# The force that frees an adsorbed atom

A model closed-shell atom, representing no particular element, rests on graphite with fixed carbon atoms. Its energy $E$ is a sum of pair energies, with the height relaxed at each lateral position $x$. A steady sideways force $F$ adds $-Fx$, tilting the energy curve. Ignore thermal motion.

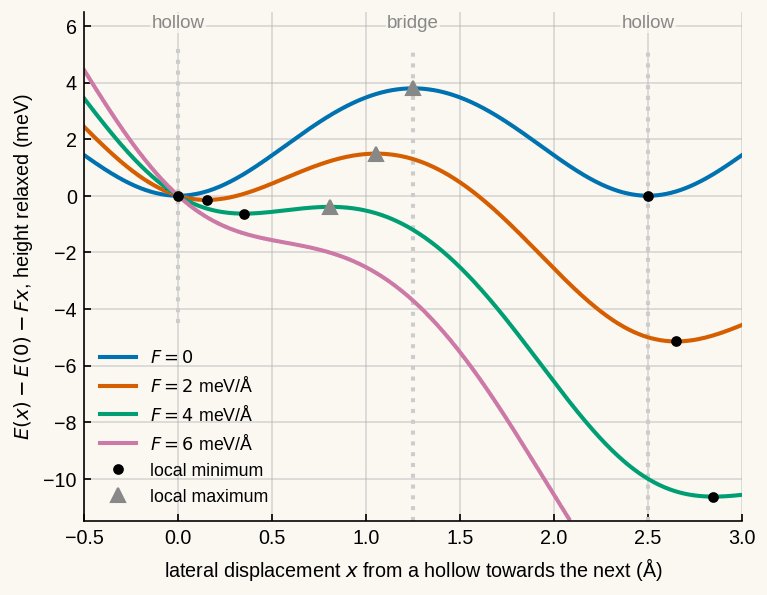

**Exercise.** Estimate $F_c$, the smallest force at which the atom has no resting place left. Use the markers on the orange and green curves, then test your result on the pink curve.

## Solution

The atom can rest only at a local minimum. As the force grows, each minimum and the maximum to its right approach each other, and at $F_c$ they merge. Their horizontal separation $s$ tells how close that is.

Both markers sit where $E'(x)=F$. Near its largest value, $F_c$, the slope of the untilted curve is approximately a downward parabola:

$$E'(x)\approx F_c-b(x-x_c)^2,$$

where $x_c$ is the steepest point and $b$ a constant. Setting this equal to $F$ gives two solutions, separated by $s$, with

$$s^2=\frac{4(F_c-F)}{b}.$$

So $s^2$, rather than $s$, falls linearly to zero.

For the minimum near $x=0$ and the maximum to its right:

- Orange: $s\approx1.05-0.15=0.90$ Å, so $s^2\approx0.81$ Å².
- Green: $s\approx0.81-0.35=0.46$ Å, so $s^2\approx0.21$ Å².

Extending the line through these two values to $s^2=0$ gives

$$F_c\approx4+2\times\frac{0.21}{0.81-0.21}=4.7\ \text{meV/Å},$$

or about 7.5 pN.

**Test.** The pink curve has no minimum, but it has a gentlest descent, of steepness $6-F_c$ in meV/Å. Read its drop between $x=0.4$ and $0.7$ Å and divide by 0.3 Å: about 1.3 meV/Å, which again gives $F_c\approx4.7$ meV/Å.

The gentle stretch also shows where the last foothold vanishes: near $x=0.6$ Å, only about halfway from the hollow to the bridge.